\section*{Coherence order, phase shifts and the selection rule of an $N$-step cycle}

\subsection*{Premises}

Consider $K$ spins $\tfrac12$ of one nuclear species in the frame that rotates about the static field at the carrier frequency. Hamiltonians are written as angular frequencies ($\hbar=1$). The total spin has components $F_\alpha=\sum_j I_{j\alpha}$, with $F_\pm=F_x\pm iF_y$, and a rotation about $z$ is
\begin{equation}
R(\phi)=\exp(-i\phi F_z).
\end{equation}
The derivation rests on four premises.

\begin{enumerate}
\item The density operator evolves unitarily, $\rho\to U\rho U^\dagger$, with $i\dot U=HU$. Relaxation during the sequence is omitted.
\item The sequence consists of blocks, each containing pulses and possibly delays. Within a block
\begin{equation}
H(t;\phi)=H_0+\omega_1(t)\bigl[F_x\cos(\chi(t)+\phi)+F_y\sin(\chi(t)+\phi)\bigr],
\qquad [H_0,F_z]=0,
\label{eq:H}
\end{equation}
where $H_0$ is time independent, $\omega_1(t)$ and $\chi(t)$ describe the pulses, and $\phi$ is a constant shift applied to the whole block. Phases are azimuths of the nutation axis, counted from $x$ towards $y$.
\item Every scan starts from the same state $\rho(0)$, which commutes with $F_z$.
\item After the last block the spins evolve under $U_0(t)=\exp(-iH_0t)$, and a receiver of phase $\psi$ records the complex signal
\begin{equation}
s(t)=e^{-i\psi}\,\mathrm{Tr}\bigl[\rho(t)F_+\bigr].
\label{eq:signal}
\end{equation}
This equation fixes the sign convention for $\psi$.
\end{enumerate}

\subsection*{Coherence order}

Let $\Pi_M$ project on the eigenspace of $F_z$ with eigenvalue $M=-K/2,\dots,K/2$, and put $\Pi_M=0$ for other $M$. These projectors sum to the identity, and their labels differ by integers. Inserting the identity on both sides of $\rho$ therefore gives
\begin{equation}
\rho=\sum_{p=-K}^{K}\rho_p,\qquad
\rho_p=\mathcal P_p\,\rho\equiv\sum_M\Pi_{M+p}\,\rho\,\Pi_M .
\label{eq:decomp}
\end{equation}
Since $R\,\Pi_{M+p}=e^{-i(M+p)\phi}\Pi_{M+p}$ and $\Pi_MR^\dagger=e^{iM\phi}\Pi_M$, every term of $\rho_p$ acquires the same factor under a rotation:
\begin{equation}
e^{-i\phi F_z}\,\rho_p\,e^{i\phi F_z}=e^{-ip\phi}\rho_p .
\label{eq:order}
\end{equation}
Conversely, suppose that an operator $A$ obeys $RAR^\dagger=e^{-ip\phi}A$ for all $\phi$. Decomposing it as in \eqref{eq:decomp} gives $\sum_q e^{-iq\phi}A_q=e^{-ip\phi}A$, and the linear independence of the exponentials forces $A_q=0$ for $q\ne p$. Equation \eqref{eq:order} can thus be taken as the definition of the \emph{coherence order} $p$. Its derivative at $\phi=0$ is $[F_z,\rho_p]=p\rho_p$.

The operators $I_{j\pm}$ change $M$ by $\pm1$ and have order $\pm1$, while $I_{jz}$ has order $0$. Inserting $R^\dagger R$ between two factors shows that orders add in a product. Applying \eqref{eq:order} to each component of an arbitrary operator gives
\begin{equation}
\mathcal P_p\bigl(RAR^\dagger\bigr)=e^{-ip\phi}\,\mathcal P_pA .
\label{eq:proj}
\end{equation}

By premise 3 the initial state has order $0$. Because $U_0$ commutes with $R$, free evolution conserves the order. Finally, the invariance of the trace under a unitary transformation gives
\begin{equation}
\mathrm{Tr}(\rho_pF_+)=\mathrm{Tr}\bigl(R\rho_pR^\dagger\,RF_+R^\dagger\bigr)
=e^{-i(p+1)\phi}\,\mathrm{Tr}(\rho_pF_+)
\end{equation}
for all $\phi$. The trace vanishes unless $p=-1$, which is therefore the detected order.

\subsection*{Phase shift of a propagator}

The pulse term of \eqref{eq:H} equals
$\tfrac12\omega_1\bigl[e^{-i(\chi+\phi)}F_++e^{i(\chi+\phi)}F_-\bigr]$.
With $RF_\pm R^\dagger=e^{\mp i\phi}F_\pm$ and $RH_0R^\dagger=H_0$, it follows that $H(t;\phi)=R\,H(t;0)\,R^\dagger$. As $R$ is independent of time,
\begin{equation}
i\frac{d}{dt}\bigl[R\,U(t;0)R^\dagger\bigr]=H(t;\phi)\,\bigl[R\,U(t;0)R^\dagger\bigr].
\end{equation}
The bracketed operator equals the identity at the start of the block. It obeys the same linear equation and initial condition as $U(t;\phi)$, so the two coincide. For the complete block,
\begin{equation}
U(\phi)=R(\phi)\,U(0)\,R^\dagger(\phi).
\label{eq:U}
\end{equation}

Let the block act on a component of order $p$, and extract order $p'$ from the result. Equation \eqref{eq:order} with $\phi$ reversed gives $R^\dagger\rho_pR=e^{ip\phi}\rho_p$, and \eqref{eq:proj} accounts for the outer rotation:
\begin{align}
\mathcal P_{p'}\bigl[U(\phi)\rho_pU^\dagger(\phi)\bigr]
&=\mathcal P_{p'}\bigl[R\,U(0)\,(R^\dagger\rho_pR)\,U^\dagger(0)\,R^\dagger\bigr]\nonumber\\
&=e^{-ip'\phi}\,e^{ip\phi}\,\mathcal P_{p'}\bigl[U(0)\rho_pU^\dagger(0)\bigr]\nonumber\\
&=e^{-i\Delta p\,\phi}\,\mathcal P_{p'}\bigl[U(0)\rho_pU^\dagger(0)\bigr],
\qquad \Delta p=p'-p .
\label{eq:transfer}
\end{align}
The phase factor depends on the change of order. Flip angles, offsets and couplings enter through $U(0)$ and leave this factor unaffected.

For a sequence of $L$ blocks with shifts $\phi^{(1)},\dots,\phi^{(L)}$, insert the decomposition \eqref{eq:decomp} after each block. The signal becomes a sum over \emph{pathways} $\mathbf p=(p_0,p_1,\dots,p_L)$ with $p_0=0$ and $p_L=-1$. Writing $\mathcal U_lA=U_l(0)AU_l^\dagger(0)$ for the action of the unshifted block $l$, define the pathway amplitude
\begin{equation}
a_{\mathbf p}(t)=\mathrm{Tr}\Bigl[U_0^\dagger(t)F_+U_0(t)\;
\mathcal P_{p_L}\mathcal U_L\cdots\mathcal P_{p_1}\mathcal U_1\,\rho(0)\Bigr].
\end{equation}
All the maps are linear, so each block contributes its factor \eqref{eq:transfer}, with $\Delta p_l=p_l-p_{l-1}$:
\begin{equation}
s(t)=\sum_{\mathbf p}a_{\mathbf p}(t)\,
\exp\Bigl[-i\Bigl(\psi+\sum_{l=1}^{L}\Delta p_l\,\phi^{(l)}\Bigr)\Bigr].
\label{eq:pathways}
\end{equation}

\subsection*{The selection rule}

Choose one block and a desired integer change of order $\Delta p_0$ across it. Keep the other blocks unshifted, and record $N$ scans with block and receiver phases
\begin{equation}
\phi_k=\frac{2\pi k}{N},\qquad \psi_k=-\Delta p_0\,\phi_k,\qquad k=0,\dots,N-1 .
\label{eq:cycle}
\end{equation}
By premise 3 the amplitudes $a_{\mathbf p}$ are the same in every scan. The average $\bar s$ of the scans is then $\sum_{\mathbf p}W a_{\mathbf p}$, where a pathway that changes order by $\Delta p$ across the chosen block has the weight
\begin{equation}
W=\frac1N\sum_{k=0}^{N-1}e^{-i(\Delta p\,\phi_k+\psi_k)}
=\frac1N\sum_{k=0}^{N-1}z^k,\qquad z=e^{-2\pi i(\Delta p-\Delta p_0)/N}.
\end{equation}
If $N$ divides $\Delta p-\Delta p_0$, then $z=1$ and $W=1$. Otherwise $z\neq1$, and the geometric sum is $(1-z^N)/(1-z)$. This vanishes because $\Delta p-\Delta p_0$ is an integer, which makes $z^N=1$. Under premises 1--4 the selection rule is therefore
\begin{equation}
\boxed{\;W=\begin{cases}1,&\Delta p=\Delta p_0+nN,\quad n=0,\pm1,\pm2,\dots,\\[2pt]
0,&\text{otherwise.}\end{cases}\;}
\label{eq:rule}
\end{equation}
The receiver phases fix one transmitted value of $\Delta p$, and the number of steps fixes the spacing of the others. If several blocks are cycled through all combinations of their steps, with $\psi$ equal to the sum of the individual receiver phases, the average of \eqref{eq:pathways} factorises. A pathway then survives when it satisfies \eqref{eq:rule} at every cycled block.

\subsection*{The four-step double-quantum filter}

Take a pair of spins with the weak-coupling Hamiltonian
\begin{equation}
H_0=\Omega_1I_{1z}+\Omega_2I_{2z}+2\pi J\,I_{1z}I_{2z}
\end{equation}
and the initial state $\rho(0)=(1+\epsilon F_z)/2^K$, where $K=2$ and the small constant $\epsilon$ measures the polarisation. The identity term gives no signal, since $\mathrm{Tr}\,F_+=0$. Pulses are taken as instantaneous rotations $X(\beta)=\exp(-i\beta F_x)$, under which $I_y\to I_y\cos\beta+I_z\sin\beta$ and $I_z\to I_z\cos\beta-I_y\sin\beta$.

The first block is
\begin{equation}
U_1=X(\tfrac\pi2)\,U_0(\tau)\,X(\pi)\,U_0(\tau)\,X(\tfrac\pi2)
=X(\tfrac{3\pi}2)\,e^{-2i\theta I_{1z}I_{2z}}\,X(\tfrac\pi2),
\qquad\theta=2\pi J\tau .
\end{equation}
The second form follows because $X(\pi)$ reverses both $I_{jz}$, so that the offset terms of the two delays cancel and the coupling terms add. On the eigenspaces of $I_{2z}$ the coupling propagator rotates spin 1 about $z$ by $\pm\theta$. Hence $I_{1y}\to I_{1y}\cos\theta-2I_{1x}I_{2z}\sin\theta$, and likewise with the spins exchanged. The three factors of $U_1$ act in turn as
\begin{align}
F_z&\to-F_y\to-F_y\cos\theta+2(I_{1x}I_{2z}+I_{1z}I_{2x})\sin\theta\nonumber\\
&\to F_z\cos\theta+2(I_{1x}I_{2y}+I_{1y}I_{2x})\sin\theta\nonumber\\
&=F_z\cos\theta-i\,(I_{1+}I_{2+}-I_{1-}I_{2-})\sin\theta .
\label{eq:prepared}
\end{align}
The prepared state contains the orders $0$ and $\pm2$.

The second block is a single $\pi/2$ pulse, which follows at once and whose phase is cycled. At zero phase it sends $F_z\to-F_y$ and $I_{j\pm}\to I_{jx}\pm iI_{jz}$, so that
\begin{equation}
\mp i\,I_{1\pm}I_{2\pm}\to(I_{1x}I_{2z}+I_{1z}I_{2x})\mp i\,(I_{1x}I_{2x}-I_{1z}I_{2z}).
\end{equation}
The last bracket contains even orders and is not detected. The remaining traces are evaluated with
\begin{equation}
U_0^\dagger(t)I_{1+}U_0(t)=e^{i\Omega_1t}I_{1+}\bigl[\cos(\pi Jt)+2iI_{2z}\sin(\pi Jt)\bigr]
\end{equation}
and its counterpart for spin 2, using $\mathrm{Tr}(I_{1+}I_{1y})=i$ and $\mathrm{Tr}(I_{1+}I_{1x}I_{2z}^2)=\tfrac14$. Labelled by the intermediate order $p_1$, the amplitudes are
\begin{equation}
a_{\pm2}=\frac{i\epsilon}{8}\sin\theta\,\sin(\pi Jt)\,G(t),\qquad
a_0=-\frac{i\epsilon}{4}\cos\theta\,\cos(\pi Jt)\,G(t),
\end{equation}
with $G(t)=e^{i\Omega_1t}+e^{i\Omega_2t}$. For an isolated spin ($K=1$) of offset $\Omega$, the first block is a rotation by $2\pi$. Its signal follows the pathway $0\to0\to-1$, with amplitude $-(i\epsilon/4)e^{i\Omega t}$.

The pathways through $p_1=+2,\,0,\,-2$ have $\Delta p=-3,\,-1,\,+1$ at the last pulse. By \eqref{eq:pathways}, one scan of the pair gives
\begin{equation}
s=e^{-i\psi}\bigl(a_{+2}\,e^{3i\phi}+a_0\,e^{i\phi}+a_{-2}\,e^{-i\phi}\bigr).
\label{eq:scan}
\end{equation}
Choose $\Delta p_0=-3$. According to \eqref{eq:rule}, keeping $\Delta p=+1$ as well requires $N$ to divide $4$, and rejecting $\Delta p=-1$ requires that $N$ not divide $2$. These conditions give $N=4$. The pulse phases are $0,\pi/2,\pi,3\pi/2$, and the receiver phases $\psi_k=3\phi_k$ are $0,3\pi/2,\pi,\pi/2$ modulo $2\pi$. The factors $z^k$ for the five intermediate orders are
\begin{equation}
\begin{array}{rr|rrrr|c}
p_1&\Delta p&k=0&k=1&k=2&k=3&W\\ \hline
+2&-3&1&1&1&1&1\\
+1&-2&1&-i&-1&i&0\\
0&-1&1&-1&1&-1&0\\
-1&0&1&i&-1&-i&0\\
-2&+1&1&1&1&1&1
\end{array}
\end{equation}
An isolated spin has $|p_1|\le1$, so its signal cancels whatever the flip angles. The pair leaves
\begin{equation}
\bar s(t)=a_{+2}+a_{-2}
=\frac{\epsilon}{8}\sin\theta\sum_{j=1}^{2}\Bigl[e^{i(\Omega_j+\pi J)t}-e^{i(\Omega_j-\pi J)t}\Bigr].
\label{eq:filtered}
\end{equation}
Each spin contributes two lines of opposite sign, separated in frequency by $J$. For $J>0$ their amplitude first reaches its maximum at $\tau=1/(4J)$.

\subsection*{Numerical illustration: $^{13}$C pairs in a model of acetone}

Model acetone as a chain of three carbon sites, a central carbonyl site between two equivalent methyl sites. Each site carries $^{13}$C independently with an assumed probability $f=$ 0.01, and bonded $^{13}$C spins are weakly coupled with an assumed constant $J=$ 40 Hz. Protons and triply labelled molecules are left out of the model. The delay that gives $\theta=\pi/2$ is $\tau=$ 6.25 ms.

The carbonyl signal comes from molecules labelled at the central site alone, with fraction $w_1=f(1-f)^2=$ 0.980\,\%, and from bonded pairs, with fraction $w_2=2f^2(1-f)=$ 0.0198\,\%. In the scan $k=0$ the isolated spins give a line of magnitude $w_1\epsilon/4$, and each line of the pair doublet has magnitude $w_2\epsilon/8$. The ratio of the two is
\begin{equation}
r_0=\frac{2w_1}{w_2}=\frac{1-f}{f},
\end{equation}
which equals 99. The four-step average removes the isolated-spin line and keeps the doublet at full amplitude.

Now let the pulse phase of the scan $k=0$ be $\delta$ instead of zero, with all other phases unchanged. By \eqref{eq:pathways} the isolated-spin pathway acquires the weight $(e^{i\delta}-1)/4$. The two double-quantum pathways have equal amplitudes and acquire the mean weight $[6+e^{3i\delta}+e^{-i\delta}]/8=(3+e^{i\delta}\cos2\delta)/4$. The ratio of the residual line to one doublet line becomes
\begin{equation}
r=\frac{1-f}{f}\;\frac{2\,|\sin(\delta/2)|}{|3+e^{i\delta}\cos2\delta|}.
\end{equation}
For $\delta=$ 0.02 rad the doublet keeps a fraction 0.9998 of its amplitude, and the isolated-spin line is reduced to 0.500\,\% of its single-scan magnitude. In this model the ratio of the unwanted line to a doublet line thus falls from 99 in one scan to $r=$ 0.495 after the mis-set cycle, and to zero when $\delta=0$.

How accurately must the pulse phase be set for the doublet to stand above the residual line? The plot shows $r$ against $\delta$ at $f=$ 0.01 on logarithmic axes, together with its small-error limit $r\approx r_0\delta/4$ and the single-scan ratio $r_0$. The residual line grows in proportion to a small error and stays weaker than a doublet line only for $\delta$ below about $4/r_0=$ 0.040 rad, or 2.3 degrees.

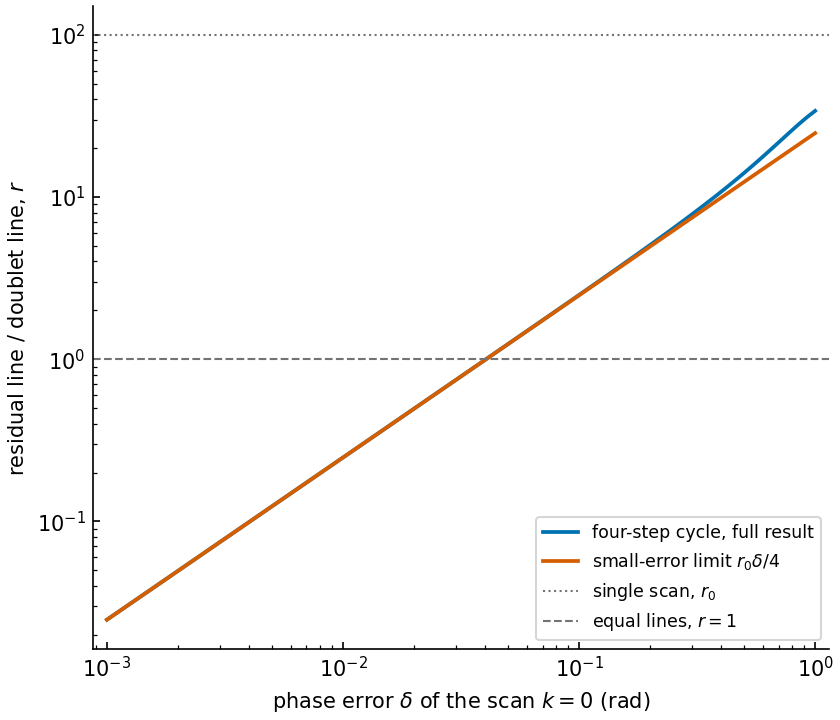

